# Edge-force stress in the substrate near a strained stripe

**The statement.** A thin stripe occupies $|x|<a$ on the flat surface of an isotropic substrate. It has thickness $h$ and carries the uniform in-plane stress $s$. At the substrate surface, away from the two edges, it produces

$$\sigma_{xx}(x,0)=-\frac{4sha}{\pi(a^2-x^2)},\qquad x\neq\pm a .$$

The comments below explain the premises, the derivation and the result.

## Comments on the premises

**1. "Stripe", "substrate", "stress".** The stripe is infinitely long in the $y$ direction and $x$ runs across it. The coordinate $z$ measures depth, so the substrate fills $z>0$ and the film lies at $z<0$. Tension is positive. The substrate is homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$ and Poisson ratio $-1<\nu<1/2$. Strains are small, body forces are absent, and the substrate is free of stress before the stripe is added. It deforms in plane strain, $\varepsilon_{yy}=0$. All forces below are forces per unit length in $y$.

**2. "Thin".** The word stands for two premises. First, the film acts on the substrate through tractions on the plane $z=0$. Second, the film stress $s$ is a fixed number, which the deformation of the substrate does not change. Comment 14 computes the first correction to the second premise.

**3. The stripe as a pair of edge forces.** Let $N(x)$ be the force carried by a cross-section of the film, that is, $\sigma_{xx}$ integrated over the film thickness. Let $q(x)$ be the tangential traction, in the $+x$ direction, that the film exerts on the substrate. The substrate then exerts $-q$ on the film. A slice of film between $x$ and $x+dx$ has a free top surface, and its balance of forces along $x$ reads

$$N(x+dx)-N(x)-q\,dx=0\quad\Longrightarrow\quad q(x)=\frac{dN}{dx}.$$

Where $N$ is constant, the film exerts no tangential traction. For the stripe, $N=sh$ inside and $N=0$ outside, so the derivative consists of two jumps:

$$q(x)=sh\,[\delta(x+a)-\delta(x-a)].$$

For $s>0$ the force on the substrate points to the right at the left edge and to the left at the right edge. A tensile stripe therefore pulls its two edges towards each other.

## Comments on the field of one edge force

**4. The equation that the stresses obey.** Equilibrium in the substrate requires

$$\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0,\qquad \partial_x\sigma_{xz}+\partial_z\sigma_{zz}=0 .$$

These are two equations for three stresses. The third comes from the condition that the strains derive from a displacement, $\partial_z^2\varepsilon_{xx}+\partial_x^2\varepsilon_{zz}=2\,\partial_x\partial_z\varepsilon_{xz}$. In plane strain Hooke's law gives

$$\frac{E\,\varepsilon_{xx}}{1+\nu}=(1-\nu)\sigma_{xx}-\nu\sigma_{zz},\qquad \frac{E\,\varepsilon_{zz}}{1+\nu}=(1-\nu)\sigma_{zz}-\nu\sigma_{xx},\qquad \frac{E\,\varepsilon_{xz}}{1+\nu}=\sigma_{xz},$$

provided that the left sides are read with the factor $E/(1+\nu)$, which is what Hooke's law supplies. Insert these strains into the condition and multiply by $E/(1+\nu)$. The two equilibrium equations, differentiated by $x$ and by $z$ and added, turn the right side into $2\,\partial_x\partial_z\sigma_{xz}=-\partial_x^2\sigma_{xx}-\partial_z^2\sigma_{zz}$. Collecting terms leaves

$$(1-\nu)\,(\partial_x^2+\partial_z^2)(\sigma_{xx}+\sigma_{zz})=0 .$$

Since $\nu<1/2$, the factor $1-\nu$ can be divided out. The sum $\sigma_{xx}+\sigma_{zz}$ is harmonic, and no elastic constant remains in the equations for the stresses. This is why neither $E$ nor $\nu$ appears in the result.

**5. Why a purely radial stress is tried.** Consider one tangential line force $P$ in the $+x$ direction at the origin. The load contains no length, and $P$ has the dimension of stress times length, which suggests stresses proportional to $P/r$. Use polar coordinates $x=r\cos\theta$, $z=r\sin\theta$, with $0\le\theta\le\pi$ in the substrate. The faces $\theta=0$ and $\theta=\pi$ must be free of $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$. The trial field

$$\sigma_{rr}=\frac{f(\theta)}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0$$

meets this condition for any $f$. It also satisfies equilibrium: the radial equation reduces to $\partial_r\sigma_{rr}+\sigma_{rr}/r=-f/r^2+f/r^2=0$, and each term of the circumferential equation vanishes.

**6. What fixes the angular function.** The sum of the normal stresses is the same in polar and Cartesian axes, so $f/r$ must be harmonic:

$$\Big(\partial_r^2+\frac1r\partial_r+\frac1{r^2}\partial_\theta^2\Big)\frac{f}{r}=\frac{f+f''}{r^3}=0\quad\Longrightarrow\quad f=A\cos\theta+B\sin\theta .$$

The constants follow from the balance of a half-disc of radius $r$ around the load. The surrounding material pulls on its arc with $\sigma_{rr}$, directed radially. Along $x$ and $z$ this gives

$$P+\int_0^\pi\sigma_{rr}\cos\theta\;r\,d\theta=P+\frac{\pi A}{2}=0,\qquad \int_0^\pi\sigma_{rr}\sin\theta\;r\,d\theta=\frac{\pi B}{2}=0 .$$

Hence $A=-2P/\pi$ and $B=0$. The balance of moments about the origin holds because the arc tractions are radial. The field is

$$\sigma_{rr}=-\frac{2P}{\pi}\,\frac{\cos\theta}{r}.$$

**7. The same field in Cartesian form.** A purely radial stress has the components $\sigma_{xx}=\sigma_{rr}\cos^2\theta$, $\sigma_{zz}=\sigma_{rr}\sin^2\theta$ and $\sigma_{xz}=\sigma_{rr}\sin\theta\cos\theta$. With $r^2=x^2+z^2$,

$$\sigma_{xx}=-\frac{2P}{\pi}\frac{x^3}{r^4},\qquad \sigma_{zz}=-\frac{2P}{\pi}\frac{xz^2}{r^4},\qquad \sigma_{xz}=-\frac{2P}{\pi}\frac{x^2z}{r^4}.$$

**8. Why this trial field is the solution.** A point of infinite stress makes uniqueness delicate, so replace the two edge forces by a smooth traction $q(x)$ of bounded extent with $\int q\,dx=0$. Superpose the fields of comment 7 with $P\to q(\xi)\,d\xi$ and $x\to x-\xi$. In the variable $u=(x-\xi)/z$ the surface limit of the shear stress becomes

$$\sigma_{xz}(x,z)=-\int_{-\infty}^{\infty}q(x-uz)\,\frac{2u^2}{\pi(1+u^2)^2}\,du\;\longrightarrow\;-q(x)\qquad(z\to0),$$

because the weight integrates to 1. The outward normal of the substrate is $-z$, so the tangential traction on its surface is $-\sigma_{xz}=q$, as required. For $\sigma_{zz}$ the weight is $2u/[\pi(1+u^2)^2]$. It is odd and integrates to zero, so $\sigma_{zz}\to0$. The boundary conditions are met.

Since $\int q\,dx=0$, the leading $1/r$ terms cancel far away and the stress falls as $1/r^2$. The strains then integrate to bounded displacements. Suppose a second solution of this class exists, and form the difference of the two. It has no surface traction and no body force. Over a half-disc of radius $R$ the integral of its stress times strain equals the work integral of traction times displacement along the arc. That integral is at most of order $R\cdot R^{-2}$ and vanishes as $R\to\infty$. With the stated limits on $E$ and $\nu$ the energy density is positive for any nonzero strain, so the difference has zero strain and zero stress. Letting $q$ contract to the two edges gives the sum of two line-force fields at every point away from the edges.

## Comments on the result

**9. The step from one force to two.** At $z=0$ the field of comment 7 reduces to

$$\sigma_{xx}(x,0)=-\frac{2P}{\pi x},\qquad x\neq0 .$$

The force compresses the surface ahead of it and stretches the surface behind it. The left edge has $P=sh$ and distance $x+a$; the right edge has $P=-sh$ and distance $x-a$. Their sum is

$$\sigma_{xx}(x,0)=-\frac{2sh}{\pi}\left[\frac1{x+a}-\frac1{x-a}\right]
=-\frac{2sh}{\pi}\,\frac{-2a}{x^2-a^2}
=-\frac{4sha}{\pi(a^2-x^2)} .$$

This is the stated result.

**10. Opposite sign below, same sign outside.** For $|x|<a$ the denominator is positive and the substrate stress is opposite to $s$. For $|x|>a$ the denominator is negative and the stress has the sign of $s$. Below the stripe both edges contribute with the same sign, and the magnitude is smallest on the mid-line, where

$$\sigma_{xx}(0,0)=-\frac{4sh}{\pi a}.$$

Outside, the two contributions have opposite signs. For $|x|\gg a$ they leave $4sha/(\pi x^2)$, which falls with the square of the distance.

**11. What the height of the film does.** The force $sh$ in the film acts at mid-height, $h/2$ above the interface, while the edge force acts at the interface. Cut the film a little inside one edge. The balance of moments on the end piece requires normal tractions on the interface, with zero net force and a moment of magnitude $sh^2/2$. Take these tractions as confined to the edge zone.

Their effect follows from comment 6. A normal line force $Q$ directed into the substrate replaces the two balances by $A=0$ and $Q+\pi B/2=0$, so

$$\sigma_{rr}=-\frac{2Q}{\pi}\,\frac{\sin\theta}{r}.$$

This vanishes at $\theta=0$ and $\theta=\pi$. Normal tractions in the edge zone therefore add nothing to $\sigma_{xx}$ at surface points outside that zone. The result at the surface is insensitive to them, although the stresses at depth are not.

**12. What a gradual edge does.** Let $N$ rise linearly from 0 to $sh$ over a width $2b$ centred on the left edge. The traction there is $sh/(2b)$. At distance $d>b$ to the right of the edge centre its contribution is

$$-\frac{2}{\pi}\,\frac{sh}{2b}\int_{-b}^{b}\frac{d\eta}{d-\eta}
=-\frac{sh}{\pi b}\ln\frac{d+b}{d-b}
=-\frac{2sh}{\pi d}\left[1+\frac{b^2}{3d^2}+\dots\right].$$

The first term is the contribution of a sharp edge, and the relative correction starts with the square of $b/d$. The other edge follows by reflection.

**13. Where the balancing force sits.** A vertical cut through film and substrate must transmit no net force along $x$, since no load acts far away. The field passes this test. For a distance $X\neq0$ from a line force,

$$\int_0^\infty\frac{X^3}{(X^2+z^2)^2}\,dz=\frac{\pi}{4}\,\mathrm{sgn}(X),$$

so each force $P$ contributes $-\tfrac12P\,\mathrm{sgn}(X)$ to the force across the cut. Below the stripe the two edges add up to $-sh$, which balances the film force $+sh$. Outside the stripe they cancel.

The cancellation outside has a consequence. The surface stress there has the sign of $s$, so the stress deeper down must have the opposite sign. For $x>a$ write $p=x+a$ and $m=x-a$. The stress vanishes where

$$\frac{p^3}{(p^2+z^2)^2}=\frac{m^3}{(m^2+z^2)^2}.$$

Taking positive square roots and collecting $z^2$ gives $z^2(p^{3/2}-m^{3/2})=(pm)^{3/2}(p^{1/2}-m^{1/2})$. Division by $p^{1/2}-m^{1/2}$ yields one depth of sign change,

$$z_0^2=\frac{(pm)^{3/2}}{p+\sqrt{pm}+m}=\frac{(x^2-a^2)^{3/2}}{2x+\sqrt{x^2-a^2}} .$$

This depth belongs to the pair of tangential forces alone, without the normal tractions of comment 11.

**14. How far the premise of fixed $s$ can be trusted.** Suppose that film and substrate share the same isotropic constants. At the substrate surface between the edges $\sigma_{zz}=0$ and $\varepsilon_{yy}=0$, so $\sigma_{xx}=E\,\varepsilon_{xx}/(1-\nu^2)$. The bonded film follows the same additional strain $\varepsilon_{xx}$, with no additional $\varepsilon_{yy}$ and with $\sigma_{zz}=0$. Its stress therefore changes by the same amount as that of the substrate surface. The first correction turns the film stress into

$$s\left[1-\frac{4ha}{\pi(a^2-x^2)}\right].$$

The fixed-stress premise is consistent where the second term is small compared with 1. On the mid-line this means $4h/(\pi a)\ll1$. At a distance $d\ll a$ inside an edge the term becomes $2h/(\pi d)$, so the premise requires $d\gg 2h/\pi$. The divergence of the result at $x=\pm a$ lies outside this range.

## Comment with numbers

**15. A carbon-doped silicon stripe on silicon.** Take a Si$_{1-y}$C$_y$ stripe with $y=$ 0.01, thickness $h=$ 30 nm and width $2a=$ 500 nm, on a (001) surface. Its coherency strain, measured from its own stress-free state, is assumed to be $\varepsilon_m=$ 0.0035, equal in both in-plane directions and tensile. Its stiffness is assumed to be that of silicon, with the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018).

The top of the film is free, so $\sigma_{zz}=2C_{12}\varepsilon_m+C_{11}\varepsilon_{zz}=0$, and $\varepsilon_{zz}=-2C_{12}\varepsilon_m/C_{11}$. The in-plane stress is then

$$s=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon_m .$$

This gives $s=$ 0.631 GPa and an edge force $sh=$ 18.9 N/m.

The substrate is assumed to be isotropic. Isotropy requires $2C_{44}/(C_{11}-C_{12})=1$, whereas the compiled values for silicon, with $C_{44}=$ 79.51 GPa (Oses 2018), give 1.56. The stresses that follow are therefore those of the model.

| Surface point | $\sigma_{xx}$ in MPa |
|---|---|
| mid-line, $x=0$ | −96.4 |
| outside, $x=2a$ | 32.1 |

The substrate is compressed below the tensile stripe and stretched beside it. At $x=2a$ the field of the two tangential forces changes sign at the depth $z_0=$ 238 nm.

The ratio of the mid-line stress to $s$ has the magnitude $4h/(\pi a)=$ 0.153, which depends on the geometry alone. In the matched isotropic model of comment 14 this is also the fraction by which the first correction lowers the film stress on the mid-line. The length $2h/\pi$ that limits the approach to an edge is 19.1 nm.

The distance $d$ from the right edge is varied in the plot of the substrate's surface stress, inwards as far as the mid-line and outwards as far as $x=2a$, with $h=$ 30 nm, $2a=$ 500 nm and $s=$ 0.631 GPa held fixed. Both stresses weaken away from the edge, and at equal distance the compression below the stripe is stronger than the tension beside it.

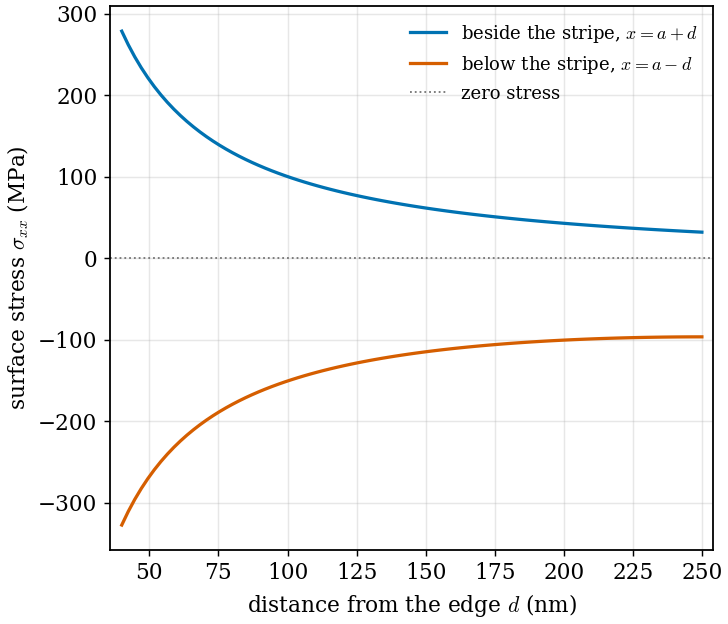

